Δ2 CONDUCTION EDGE AND BAND OFFSET OF A COHERENT SiGe LAYER
Margin notes in seven problems

The line to be annotated is

E(Δ2) = E_v + D/3 + G + (Ξd + Ξu/3)(2e∥ + e⊥) + (2/3)Ξu(e⊥ − e∥).   (A)

It gives the energy of the two conduction valleys on the growth axis of a strained layer. The notes use these conventions.

• Electron energy counts upward, and tensile strain is positive.
• The growth axis is z = [001]. The in-plane strains are e_xx = e_yy = e∥, the normal strain is e_zz = e⊥, and T = 2e∥ + e⊥ is the trace.
• The conduction edge of the unstrained crystal consists of six equivalent valleys on the cube axes. Δ2 names the pair on ±z, Δ4 the four on ±x and ±y.
• E_v is the mean energy of the six topmost valence states at Γ, spin included, in the unstrained material. D is their spin-orbit splitting, and G is the unstrained gap from the valence top to the six valleys.
• All materials share one energy scale, and there is no macroscopic electric field. Strain moves the bands on this scale, to first order in the strain.
• An alloy is treated as its composition-averaged crystal, which has the symmetry of diamond.

NOTE 1, beside "D/3"

Problem 1. The gap is measured from the valence top, but the energy scale is fixed by the valence mean. How far apart are the two?

Solution. The six states are three p-like orbitals times two spin states. With the dimensionless angular momentum L (L = 1) and the Pauli matrices σ, the spin-orbit term is

H = (D/3) L·σ.

Put J = L + σ/2. Squaring gives J² = L² + L·σ + σ²/4, and with L² = 2 and σ²/4 = 3/4 this becomes

L·σ = J(J + 1) − 11/4.

For J = 3/2 the value is 15/4 − 11/4 = 1, and for J = 1/2 it is 3/4 − 11/4 = −2. Hence four states lie at +D/3 and two at −2D/3. Their separation is D, which confirms the prefactor of H. Their mean is (4·D/3 − 2·2D/3)/6 = 0, so H leaves E_v where it was.

The unstrained valence top is therefore E_v + D/3, and the unstrained conduction edge is E_v + D/3 + G. The fraction 1/3 comes from the weights four and two: the larger group moves half as far as the smaller one.

NOTE 2, beside "e∥ and e⊥"

Problem 2. A layer with relaxed lattice constant a_l grows coherently on a relaxed substrate with lattice constant a_s. Find both strains. Does the answer change when the layer is buried under a cap?

Solution. Coherence means that the layer takes over the in-plane period a_s. Strain is the change of length divided by the layer's own unstrained length, so

e∥ = (a_s − a_l)/a_l.

The denominator is a_l, because the deformation potentials refer to the unstrained layer. Division by a_s would give e∥/(1 + e∥), which differs from e∥ in second order.

The normal strain follows from the elastic energy. Without shear, the energy density of a cubic crystal is

u = ½C11(2e∥² + e⊥²) + C12(e∥² + 2e∥e⊥).

The substrate fixes e∥, while e⊥ is free. Setting ∂u/∂e⊥ = C11e⊥ + 2C12e∥ to zero gives

e⊥ = −r e∥, with r = 2C12/C11.

The second derivative is C11 > 0, so this is a minimum. Shear strains enter u through squares with the positive coefficient C44, without a term linear in them, and so they vanish at the minimum.

The derivative ∂u/∂e⊥ is the normal stress σ_zz. In a planar stack whose strain depends on z alone, force balance reads dσ_zz/dz = 0. The stress is zero at the free top surface, hence zero in every layer below. A cap therefore leaves e⊥ = −r e∥ unchanged in a buried well.

The trace is T = (2 − r)e∥. Elastic stability of a cubic crystal requires C11 > C12, which makes r < 2. A layer stretched in the plane thus gains volume, although it becomes thinner when C12 > 0.

NOTE 3, beside "Ξd and Ξu"

Problem 3. A symmetric strain tensor has six components. Why do two constants suffice for the shift of a valley? And why may one ignore that strain also moves the valley minimum in k-space?

Solution. Take the valley on +z. To first order its energy shift is a linear form,

δE = Σ M_ij e_ij,

with a symmetric matrix M. A fourfold rotation R about z maps the valley onto itself. In the diamond structure this rotation is combined with a fractional translation, which changes neither a uniform strain nor an energy. Hence M = R M Rᵀ. Written out for x → y, y → −x, the condition says

M_xx = M_yy,  M_xy = −M_xy,  M_xz = −M_yz,  M_yz = M_xz.

The last three force M_xy = M_xz = M_yz = 0. What remains is M = diag(A, A, B), so that

δE = A(e_xx + e_yy) + B e_zz = Ξd T + Ξu e_zz,

with Ξd = A and Ξu = B − A. Time reversal gives the valley on −z the same shift. Cubic rotations carry the result to the other axes: for a valley along the unit vector n,

δE(n) = Ξd T + Ξu n·e·n.   (B)

Now the moving minimum. Let s measure the strength of the strain and let E(k, s) be the band energy. At the minimum k_m(s),

dE(k_m, s)/ds = ∂E/∂s + (∂E/∂k)·(dk_m/ds) = ∂E/∂s,

because ∂E/∂k vanishes there. The displacement of the minimum drops out in first order. A one-dimensional example shows where it reappears. With q measured from the old minimum, take

E = αs + βsq + γq², γ > 0.

The minimum moves to q = −βs/(2γ), and its energy is αs − β²s²/(4γ). The coefficient β, which describes the displacement, enters with s².

The same argument settles whether k should be measured in fixed axes or in axes that deform with the lattice. The two choices relabel the points of the band, and relabelling leaves the value at the minimum unchanged.

NOTE 4, beside "Ξu/3 and 2/3"

Problem 4. Equation (B) gives the Δ2 shift at once as Ξd T + Ξu e⊥. Show that this equals the two strain terms of (A), and find what each term means.

Solution. For the biaxial strain of Problem 2, equation (B) gives

Δ2: Ξd T + Ξu e⊥,
Δ4: Ξd T + Ξu e∥.

The mean over the six valleys has weights 2 and 4. Since (2e⊥ + 4e∥)/6 = T/3, the mean shift is

(Ξd + Ξu/3)T.

This is the first strain term of (A). The distance of Δ2 from the mean is

Ξu(e⊥ − T/3) = (2/3)Ξu(e⊥ − e∥),

which is the second. In the same way Δ4 lies at (1/3)Ξu(e∥ − e⊥) from the mean. The two distances have opposite signs and the ratio 2:1, so that two valleys balance four.

The splitting is

E(Δ4) − E(Δ2) = Ξu(e∥ − e⊥) = Ξu(1 + r)e∥.

For Ξu > 0 and r > 0, a layer under in-plane tension has Δ2 as its lower pair, and a layer under in-plane compression has Δ4.

One confusion of symbols can be removed here. The coefficient of the mean is a_c = Ξd + Ξu/3, not Ξd. If a_c is the given quantity, it replaces the whole bracket in (A). Inserting it in place of Ξd would count Ξu T/3 twice.

NOTE 5, beside "E_v"

Problem 5. Assemble (A). Then decide what must change if the given mean valence energy belongs to the strained layer instead of the unstrained one.

Solution. Start from the unstrained material. Problem 1 places its conduction edge at E_v + D/3 + G. Switch on the strain: Problem 4 moves the Δ2 pair by the two strain terms. The sum is (A).

The strain also splits and shifts the valence states, yet no valence deformation potential appears in (A). The reason is the route. The step from the valence band to the conduction band is taken before the strain is applied, where the distance is G. After that step, the conduction valleys alone are followed. For the same reason G must be the unstrained gap. A strained gap would have to be added to the strained valence top.

Suppose now that the given energy is E_v(s), the mean of the same six valence states in the strained layer. This mean is one sixth of the trace of the valence Hamiltonian, and every cubic rotation leaves it unchanged. Its first-order shift is again a linear form Σ N_ij e_ij. The argument of Problem 3 makes N diagonal, and the rotations that permute x, y and z make its three entries equal. Therefore

E_v(s) = E_v + a_v T,

with a single constant a_v. Solving for E_v and inserting it in (A) gives

E(Δ2) = E_v(s) + D/3 + G + (Ξd + Ξu/3 − a_v)T + (2/3)Ξu(e⊥ − e∥).   (C)

Equations (A) and (C) describe the same edge. Putting E_v(s) into (A) counts the valence shift a_v T as a conduction shift and misplaces the edge by a_v T.

NOTE 6, beside "subtract the barrier edge"

Problem 6. A coherent well, index w, lies between barriers, index b, that have the composition of the relaxed substrate. Write the electron offset in closed form, and determine when strain deepens the well.

Solution. The barrier has the lattice constant of the substrate, so e∥ = 0 there, and Problem 2 gives e⊥ = 0. Its six valleys stay together at

E_b = E_v,b + D_b/3 + G_b.

Define the offset as well minus barrier, ΔE = E_w(Δ2) − E_b. A negative ΔE confines electrons, and the depth of the well is −ΔE. Inserting e⊥ = −r e∥ in the Δ2 shift Ξd T + Ξu e⊥ yields

ΔE = (E_v,w − E_v,b) + (D_w − D_b)/3 + (G_w − G_b) + e∥[Ξd(2 − r) − Ξu r].   (D)

Here e∥, r, Ξd and Ξu belong to the well. Three consequences can be read off.

First, a common shift of the energy scale cancels. So does an equal change of both gaps. If cooling changes the gaps by δG_w and δG_b while the other quantities stay fixed, the offset changes by δG_w − δG_b.

Second, for e∥ > 0 strain lowers the Δ2 edge if Ξu r > Ξd(2 − r). A downward splitting alone does not guarantee this, because the mean of the valleys may rise.

Third, the sensitivities are simple: ∂ΔE/∂Ξd = T and ∂ΔE/∂Ξu = e⊥. At fixed Ξd, an error in Ξu is therefore weighted by the normal strain, not by the strain difference that multiplies Ξu in the splitting.

NOTE 7, beside "Si well on relaxed SiGe"

Problem 7. Apply the result to a Si well on relaxed Si0.7Ge0.3, with barriers of the same alloy. Find the strains, the Δ2 edge, the offset and the position of the Δ4 valleys.

Solution.

Inputs for the well. Compiled values for Si are G_w = 1.12 eV (300 K, Wing 2021), D_w = 0.044 eV (300 K, Ioffe Institute NSM archive), C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018, temperature not stated). The deformation potentials are assumed: Ξd = 1 eV and Ξu = 9 eV.

Inputs for the alloy. The relaxed lattice constant is modelled as a(x) = a_Si(1 + ηx), where x is the Ge fraction and η = 0.04 is assumed. Three barrier parameters are assumed as well: a mean valence energy 0.2 eV above that of unstrained Si, a gap G_b = 1.0 eV at 300 K, and a spin-orbit splitting D_b = 0.12 eV. The offset below is thus the result of this model. Its gaps refer to 300 K, and the first consequence of Problem 6 states how to carry it to a lower temperature.

Strains. The substrate constant is a_s = a_Si(1 + ηx) and the layer constant is a_l = a_Si. Hence

e∥ = ηx = 1.20 %,
r = 2C12/C11 = 0.772,
e⊥ = −r e∥ = −0.926 %,
T = 2e∥ + e⊥ = 1.47 %.

Well edge. Set E_v,w = 0. The terms of (A) are

D_w/3 = 0.0147 eV
G_w = 1.1200 eV
(Ξd + Ξu/3)T = 0.0589 eV
(2/3)Ξu(e⊥ − e∥) = -0.1276 eV
Sum: E_w(Δ2) = 1.0660 eV

The mean of the valleys rises, since the layer gains volume and Ξd + Ξu/3 is positive. The Δ2 pair drops below this mean by more than the mean has risen, so strain lowers the edge.

Barrier edge. On the same scale,

E_b = E_v,b + D_b/3 + G_b = 1.2400 eV.

Offset. The difference is

ΔE = E_w(Δ2) − E_b = -174.0 meV.

The sign is negative, and the Si layer confines Δ2 electrons with a depth of 174.0 meV. The part of ΔE that would remain at zero strain is -105.3 meV, and strain contributes -68.6 meV.

Δ4 valleys. Problem 4 puts them higher than Δ2 by Ξu(e∥ − e⊥) = 191.4 meV, at 1.2574 eV. This is 17.4 meV above the barrier edge. In this model the Si layer is a well for Δ2 electrons, while its Δ4 edge forms a step upward from the barrier.

In-plane strain e∥ runs along the horizontal axis of the figure, which shows the Δ2 and Δ4 edges of Si and the mean of its six valleys for fixed Ξd = 1 eV, Ξu = 9 eV and r = 0.772, with E_v,w = 0. The two edges cross at zero strain: Δ4 is the lower one under compression, Δ2 under tension. At the strain of the well, e∥ = 1.20 %, the barrier edge lies between them, far above Δ2 and just below Δ4.

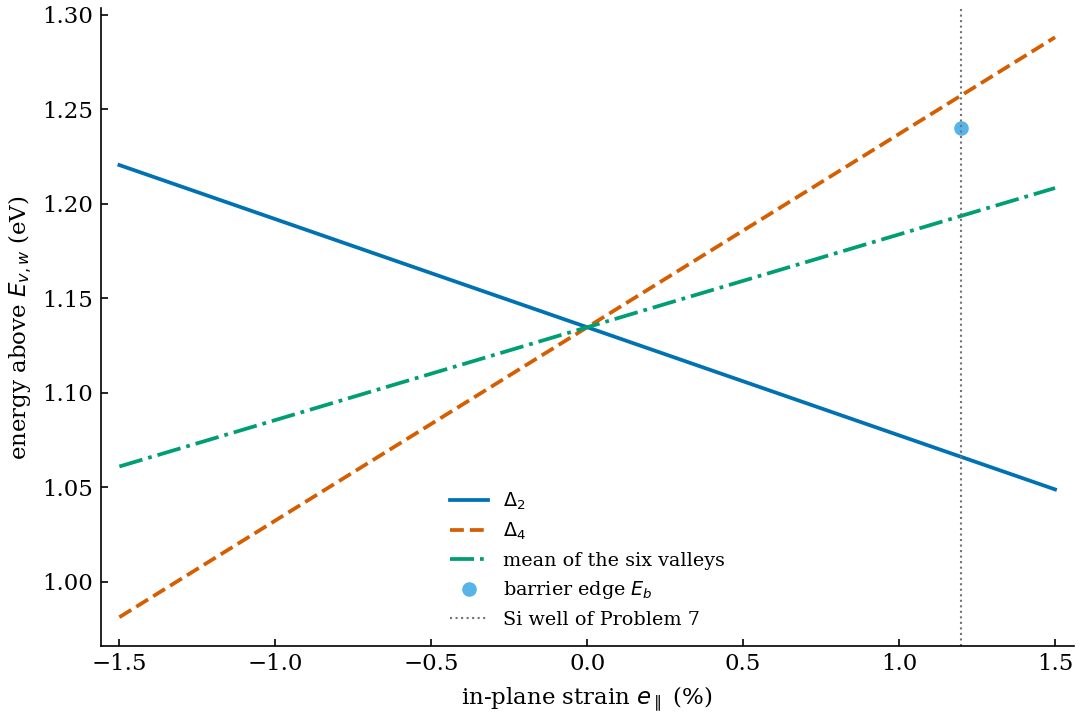

Checks on the bookkeeping. The model gives a size to two possible slips.

Leaving out D/3 on both sides removes (D_w − D_b)/3 from ΔE. The well then appears too shallow by 25.3 meV. The two thirds-of-D terms cancel if the splittings are equal, which is not the case here.

Putting the strained valence mean into (A) raises the well edge by a_v T. With an assumed a_v = 2 eV, the well appears too shallow by 29.5 meV. Equation (C) removes this error.

Weight of the assumed potentials. By the third consequence of Problem 6, raising Ξu by 1 eV at fixed Ξd changes ΔE by -9.3 meV, and raising Ξd by 1 eV at fixed Ξu changes it by 14.7 meV. An increase of the assumed barrier gap deepens the well by the same amount, because G_b enters (D) with the coefficient −1.